\section{Griffith $V$ coefficients and the response of an $e_g^2$ site}

\subsection{Definition and group average}

Let $G$ be a finite group of order $g$ that is real and simply reducible: each irreducible representation $a$, of dimension $d_a$, is given by real orthogonal matrices $D^a(R)$, and each product $a\otimes b$ contains any irreducible representation $c$ at most once. Basis vectors transform as $R|ai\rangle=\sum_{i'}|ai'\rangle D^a_{i'i}(R)$. The coupling coefficients are taken real and define the orthonormal vectors $|ck\rangle=\sum_{ij}\langle ai,bj|ck\rangle\,|ai\rangle|bj\rangle$. Griffith's coefficient is
\begin{equation}
V\begin{pmatrix}a&b&c\\ i&j&k\end{pmatrix}\equiv V(abc;ijk)=d_c^{-1/2}\langle ai,bj|ck\rangle ,
\label{eq:def}
\end{equation}
with $V=0$ if $c$ is absent from $a\otimes b$. If $c$ is present, the normalisation of its $d_c$ vectors gives $\sum_{ijk}V^2=1$.

The reduction of the product reads
\begin{equation}
D^a_{ii'}D^b_{jj'}=\sum_{c'mm'}\langle ai,bj|c'm\rangle\,D^{c'}_{mm'}\,\langle ai',bj'|c'm'\rangle .
\end{equation}
Multiply by $D^c_{kk'}$ and average over the group. The orthogonality theorem for real matrices, $g^{-1}\sum_R D^{c'}_{mm'}D^c_{kk'}=\delta_{cc'}\delta_{mk}\delta_{m'k'}/d_c$, gives
\begin{equation}
\frac1g\sum_R D^a_{ii'}(R)D^b_{jj'}(R)D^c_{kk'}(R)=V(abc;ijk)\,V(abc;i'j'k').
\label{eq:avg}
\end{equation}
The left side is the projector onto the invariant vectors of $a\otimes b\otimes c$. A nonzero $V$ is therefore the invariant unit vector of the triple product, fixed up to one overall sign for each ordered triple.

\subsection{Permutation symmetry}

The left side of Eq.~\eqref{eq:avg} is unchanged when its three factors are reordered. A permutation of the columns of $V$ thus multiplies it by a sign that is independent of the components. There are three cases.

If $a$, $b$ and $c$ all differ, the six orderings are six separate arrays, and their relative signs can be chosen freely. If $a=b\neq c$, exchanging the first two columns maps the array onto itself, with sign $+1$ when $c$ lies in the symmetric square $[a^2]$ and $-1$ when it lies in the antisymmetric square $\{a^2\}$. Defining $V(aca)$ and $V(caa)$ by cyclic permutation extends this sign to every odd permutation. If $a=b=c$, the permutations act on a one-dimensional space through the trivial or the alternating character, so the even ones give $+1$ and the odd ones again give the sign of the square that contains $c$.

Suppose that each representation can be given a sign $(-1)^c$ that is $+1$ whenever $c$ occurs in a symmetric square and $-1$ whenever it occurs in an antisymmetric square. Write $(-1)^{a+b+c}$ for the product of three such signs, which equals $(-1)^c$ for $a=b$. All three cases are then covered by
\begin{equation}
\begin{aligned}
V(bca;jki)&=V(abc;ijk),\\
V(bac;jik)&=(-1)^{a+b+c}\,V(abc;ijk).
\end{aligned}
\label{eq:perm}
\end{equation}
For the octahedral group $O$, whose representations are real, the characters $\frac12[\chi(R)^2\pm\chi(R^2)]$ of the two squares give
\begin{equation}
\begin{aligned}
&[A_1^2]=[A_2^2]=A_1,\\
&[E^2]=A_1+E, &&\{E^2\}=A_2,\\
&[T_1^2]=[T_2^2]=A_1+E+T_2, &&\{T_1^2\}=\{T_2^2\}=T_1 .
\end{aligned}
\end{equation}
The remaining products are also free of multiplicity: $E\otimes T_1=E\otimes T_2=T_1+T_2$, $T_1\otimes T_2=A_2+E+T_1+T_2$, and a product with $A_1$ or $A_2$ is irreducible. No representation occurs in both kinds of square, so Eq.~\eqref{eq:perm} holds in $O$ with $(-1)^c=-1$ for $A_2$ and $T_1$ and $+1$ for $A_1$, $E$ and $T_2$.

\subsection{The coefficients of $E\otimes E$}

Take the ordered basis $\theta=(2z^2-x^2-y^2)/\sqrt6$, $\epsilon=(x^2-y^2)/\sqrt2$. The threefold rotation $x\to y\to z\to x$ and the fourfold rotation about $z$ have the matrices
\begin{equation}
D^E(C_3)=\frac12\begin{pmatrix}-1&-\sqrt3\\ \sqrt3&-1\end{pmatrix},\qquad
D^E(C_4)=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
They generate six matrices, each representing four elements of $O$, and $D^{A_2}=\det D^E$. The component label of a one-dimensional representation is omitted. Equation~\eqref{eq:avg} gives $V(EEE;\theta\theta\theta)^2=1/4$ and $V(EEA_2;\theta\epsilon)^2=V(EEA_1;\theta\theta)^2=1/2$. We choose the negative root for the first and positive roots for the other two, and the same equation then fixes the other components:
\begin{equation}
V(EEA_1;ij)=\frac{\delta_{ij}}{\sqrt2},\quad
V(EEA_2;ij)=\frac{J_{ij}}{\sqrt2},\quad
V(EEE;ijk)=\frac{(\tau_k)_{ij}}{2},
\label{eq:V}
\end{equation}
\begin{equation}
J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\quad
\tau_\theta=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad
\tau_\epsilon=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
As Eq.~\eqref{eq:perm} requires, $J$ is antisymmetric, the $\tau_k$ are symmetric, and $(\tau_\theta)_{\epsilon\epsilon}=(\tau_\epsilon)_{\theta\epsilon}$. These matrices are traceless and obey
\begin{equation}
\tau_k^2=\mathbf 1,\qquad \tau_\epsilon\tau_\theta=-\tau_\theta\tau_\epsilon=J,\qquad J^2=-\mathbf 1 .
\label{eq:alg}
\end{equation}

\subsection{A model of the Ni site in NiO}

The model is one Ni site of the rock-salt lattice, taken as a $d^8$ ion with six oxygen neighbours on the cubic axes. Its $t_{2g}$ shell is closed and inert, and two electrons occupy real $e_g$ orbitals $\phi_\theta,\phi_\epsilon$ of fixed shape. The Hamiltonian consists of their Coulomb repulsion and a spin-independent one-electron perturbation $h$; it contains no spin--orbit coupling, no coupling between sites and no other configuration. All states and perturbations are even under inversion, so the labels of $O$ suffice.

By Eq.~\eqref{eq:def}, the orbital function $\sum_{ij}\Psi_{ij}\phi_i(1)\phi_j(2)$ of symmetry $c$ has $\Psi_{ij}=\sqrt{d_c}\,V(EEc;ijk)$. Thus $\Psi=J/\sqrt2$, $\tau_k/\sqrt2$ and $\mathbf 1/\sqrt2$ for $A_2$, $E$ and $A_1$. Exchanging the electrons exchanges two columns of $V$, so Eq.~\eqref{eq:perm} and the Pauli principle give the terms ${}^3A_2$, ${}^1E$ and ${}^1A_1$.

The density $\phi_i\phi_j$ is symmetric in $i,j$ and has an $A_1$ part and an $E$ part. The Coulomb kernel is invariant and couples each component to itself. Up to a constant, the repulsion is therefore $K\sum_k\tau_k(1)\tau_k(2)$, where $K>0$ is the exchange integral of the two orbitals. It maps $\Psi$ to $K\sum_k\tau_k\Psi\tau_k$, and Eq.~\eqref{eq:alg} gives
\begin{equation}
\mathcal E({}^3A_2)=-2K,\qquad \mathcal E({}^1E)=0,\qquad \mathcal E({}^1A_1)=2K .
\end{equation}

By the Wigner--Eckart theorem, a perturbation that transforms as component $k$ of $c$ has a matrix proportional to $V(EEc;ijk)$. The general Hermitian perturbation is
\begin{equation}
h=u_0\mathbf 1+u_\theta\tau_\theta+u_\epsilon\tau_\epsilon+iwJ ,
\label{eq:h}
\end{equation}
with real coefficients. Time reversal conjugates $h$, so the $A_2$ term $iwJ$ is time-odd and a real potential has $w=0$.

To connect $h$ with a strain $s_{\alpha\beta}$, let each of the two neighbours on axis $\alpha$, at distance $\ell$, contribute $t_0(\ell_0/\ell)^n f_\alpha f_\alpha^{\mathsf T}$ to the orbital energy matrix. Here $\ell_0$ is the unstrained bond length, and $f_z=(1,0)^{\mathsf T}$ and $f_{x,y}=(-1/2,\pm\sqrt3/2)^{\mathsf T}$ are the relative values of $\theta$ and $\epsilon$ on the axes. We define $h$ as the change linear in strain, $h=-2\lambda\sum_\alpha s_{\alpha\alpha}f_\alpha f_\alpha^{\mathsf T}$ with $\lambda=nt_0$. Comparison with Eq.~\eqref{eq:h} gives
\begin{equation}
\begin{aligned}
u_0&=-\lambda(s_{xx}+s_{yy}+s_{zz}),\\
u_\theta&=\lambda\left[s_{zz}-\tfrac12(s_{xx}+s_{yy})\right],\\
u_\epsilon&=\tfrac{\sqrt3}{2}\lambda(s_{xx}-s_{yy}).
\end{aligned}
\label{eq:u}
\end{equation}
The compiled lattice constant of NiO, 4.171~\AA{} (Liu 2019), gives $\ell_0=2.086$~\AA. We assume $K=0.8$~eV, $t_0=0.4$~eV and $n=5$, so that $\lambda=2$~eV. All energies below are those of this model.

\subsection{Question}

Let $\delta=0.04$~\AA. Find the direction in which the terms move, and the splitting $\Delta$ of ${}^1E$, for each of these separate changes:
\begin{itemize}
\item[(a)] all six bonds are shortened by $\delta$;
\item[(b)] a shear $s_{xy}$ is applied;
\item[(c)] the two $z$ bonds are lengthened by $\delta$;
\item[(d)] the two $z$ bonds are shortened by $\delta$;
\item[(e)] the two $z$ bonds are lengthened by $2\delta$;
\item[(f)] the $x$ bonds are lengthened and the $y$ bonds shortened by $\delta$;
\item[(g)] at the strain of (c), $K$ is lowered to an assumed $K'=0.6$~eV;
\item[(h)] the cubic site receives a time-odd $A_2$ term of assumed strength $w=1$~meV.
\end{itemize}

\subsection{Prediction by reasoning}

Between real orbital functions of equal exchange symmetry,
\begin{equation}
\langle\Psi'|h(1)+h(2)|\Psi\rangle=2\operatorname{tr}(\Psi'^{\mathsf T}h\Psi),
\label{eq:me}
\end{equation}
and between functions of opposite symmetry the element vanishes. For the triplet, Eq.~\eqref{eq:me} equals $\operatorname{tr}h=2u_0$, a shift shared by all terms. The perturbation $h$ gives the triplet no other shift, so its energy is $-2K+2u_0$.

\emph{Cases (a) and (b).} Uniform compression belongs to $A_1$, whose $V$ is a multiple of the unit matrix. With $u_1=\lambda\delta/\ell_0$, every term rises by $2u_0=6u_1$ and no interval changes. The shear belongs to $T_2$, and $V(EET_2)=0$, so no level moves.

\emph{Cases (c) to (g).} By Eq.~\eqref{eq:u}, the common shift $2u_0$ is $-2u_1$ in (c) and (g), $+2u_1$ in (d), $-4u_1$ in (e) and zero in (f). Within ${}^1E$, the $E$ part of the strain has the elements $\sum_k u_k\operatorname{tr}(\tau_l\tau_k\tau_m)$. By Eq.~\eqref{eq:alg}, $\tau_k\tau_m$ is a multiple of $\mathbf 1$ or of $J$. Now $\operatorname{tr}\tau_l=0$, and $\operatorname{tr}(\tau_lJ)=0$ because $V(EEE)$ and $V(EEA_2)$ have opposite permutation signs. Hence ${}^1E$ has no splitting linear in strain, although the one-electron level splits by $2u$, where $u=(u_\theta^2+u_\epsilon^2)^{1/2}$.

The element between ${}^1A_1$ and component $l$ of ${}^1E$ is $\sum_k u_k\operatorname{tr}(\tau_k\tau_l)=2u_l$. The combination $\sum_l(u_l/u)|{}^1E\,l\rangle$ therefore couples with strength $2u$ to a level lying $2K$ higher, and the orthogonal combination is uncoupled. For $u\ll K$, second-order perturbation theory lowers the first combination and raises ${}^1A_1$, relative to the common shift, by
\begin{equation}
\Delta_2=\frac{(2u)^2}{2K}=\frac{2u^2}{K}.
\label{eq:second}
\end{equation}
In (c), $u_\theta=u_1$ and the $\theta$ component of ${}^1E$ lies $\Delta_2$ below the uncoupled component, which is at $2u_0$. In (d), $u_\theta=-u_1$ and the $\theta$ component again lies below the uncoupled one, by the same amount. In (e), $u_\theta=2u_1$ and $\Delta_2$ is four times as large. In (f), $u_\theta=0$ and $u_\epsilon=\sqrt3\,u_1$, so the $\epsilon$ component is the lower one, and $\Delta_2$ is three times that in (c). In (g), compared with (c), the triplet rises by $2(K-K')$, ${}^1A_1$ falls, and $\Delta_2$ grows by the factor $K/K'$.

The sign of $u_\theta$ appears in the occupation difference $P=N_\theta-N_\epsilon$ of the two orbitals in the lowest singlet. A positive $u_\theta$ lowers $\phi_\theta$ relative to $\phi_\epsilon$, so $P$ should be positive in (c), (e) and (g) and negative in (d).

\emph{Case (h).} The antisymmetric coefficient connects the two components of ${}^1E$ directly, through $iw\operatorname{tr}(\tau_\theta J\tau_\epsilon)=-2iw$. They move by $\pm2w$, so the splitting $4|w|$ is linear in the perturbation.

\subsection{Calculation}

With the common shift $2u_0$ removed, Eq.~\eqref{eq:me} gives the singlet Hamiltonian in the basis $({}^1E\,\theta,\ {}^1E\,\epsilon,\ {}^1A_1)$:
\begin{equation}
M=\begin{pmatrix}0&-2iw&2u_\theta\\ 2iw&0&2u_\epsilon\\ 2u_\theta&2u_\epsilon&2K\end{pmatrix}.
\end{equation}
Its eigenvalues satisfy
\begin{equation}
(\mathcal E^2-4w^2)(\mathcal E-2K)-4u^2\mathcal E=0 .
\end{equation}
For $u=0$ the roots are $\pm2w$ and $2K$, as predicted for (h). For $w=0$ they are $-\Delta$, $0$ and $2K+\Delta$, with
\begin{equation}
\Delta=\sqrt{K^2+4u^2}-K,\qquad
P=\frac{\partial\Delta}{\partial u_\theta}=\frac{4u_\theta}{\sqrt{K^2+4u^2}} .
\label{eq:res}
\end{equation}
The second relation follows from the Hellmann--Feynman theorem, because $P$ is the expectation value of $-\tau_\theta(1)-\tau_\theta(2)$.

The displacement $\delta$ is a bond strain of 1.92\,\% and gives $u_1=38.4$~meV, so the common rise in (a) is 230~meV. The table lists the predicted and calculated splittings, with all energies in meV.

\begin{center}
\begin{tabular}{cccccc}
\hline
Case & $u_\theta$ & $u_\epsilon$ & Predicted & $\Delta$ & $P$\\
\hline
(a), (b) & 0 & 0 & 0 & 0 & 0\\
(c) & $38.4$ & 0 & 3.679 & 3.670 & $0.191$\\
(d) & $-38.4$ & 0 & 3.679 & 3.670 & $-0.191$\\
(e) & $76.7$ & 0 & 14.71 & 14.58 & $0.377$\\
(f) & 0 & $66.4$ & 11.04 & 10.96 & 0\\
(g) & $38.4$ & 0 & 4.905 & 4.885 & $0.254$\\
(h) & 0 & 0 & 4.000 & 4.000 & 0\\
\hline
\end{tabular}
\end{center}

Relative to (c), the calculated splittings in (e), (f) and (g) are 3.973, 2.986 and 1.331, against the predicted 4, 3 and 1.333. Equation~\eqref{eq:res} implies $\Delta(\Delta+2K)=4u^2$, or $\Delta_2/\Delta=1+\Delta/(2K)$. The estimate~\eqref{eq:second} is thus too large by the fraction $\Delta/(2K)$, which among the strained cases is greatest in (e), at 0.911\,\%. The splitting in (h) exceeds that in (c), although $w$ is smaller than $u_1$ by a factor of 38.4.

At fixed $K$ and $w=0$, a strain with an $E$ part of either sign reduces the interval between the triplet and the lowest singlet from $2K$ to $2K-\Delta$. This interval closes at $u=\sqrt2\,K$. All the strains considered have $u$ below this value, and in (h) $2|w|<2K$, so ${}^3A_2$ remains the ground term under each of the eight changes.

The eigenvalues of $M$ show how the opposite permutation signs of $V(EEE)$ and $V(EEA_2)$ govern the splitting of ${}^1E$, plotted here on logarithmic axes for $K=0.8$~eV against $u$ at $w=0$ and against $w$ at $u=0$. The time-odd splitting $4|w|$ has slope 1, whereas the strain splitting has slope 2 for $u\ll K$, so $w=1$~meV in (h) and $u=38.4$~meV in (c) give nearly the same splitting. The estimate $\Delta_2=2u^2/K$ follows the exact $\Delta$ closely and rises visibly above it only as $u$ becomes comparable to $K$.

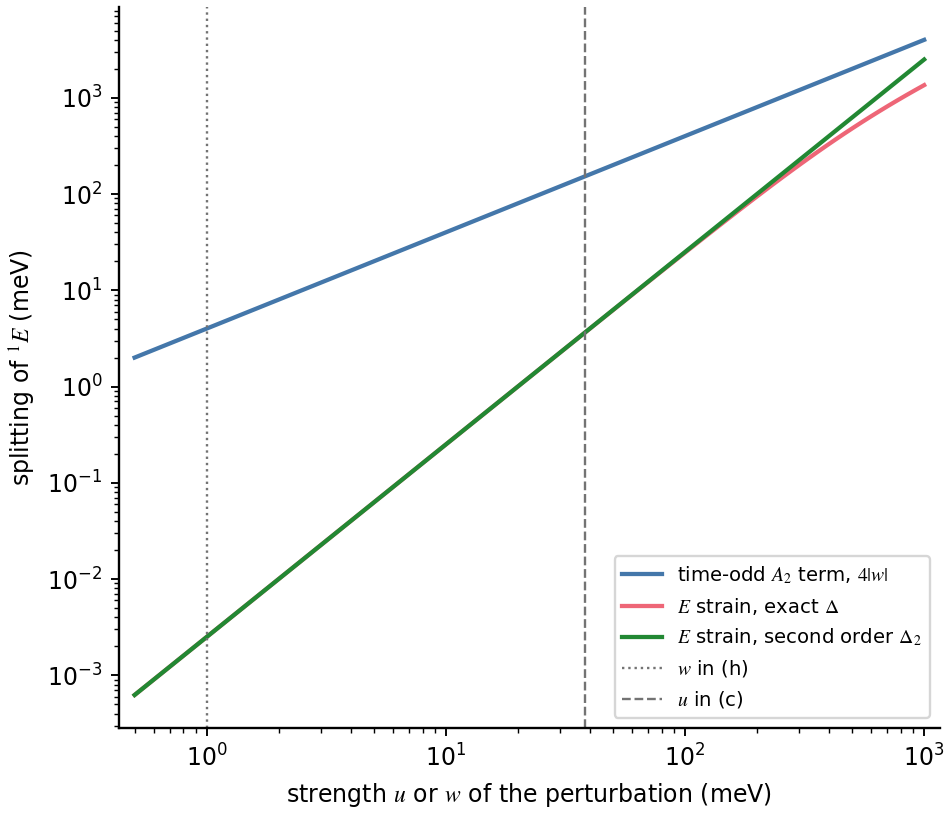

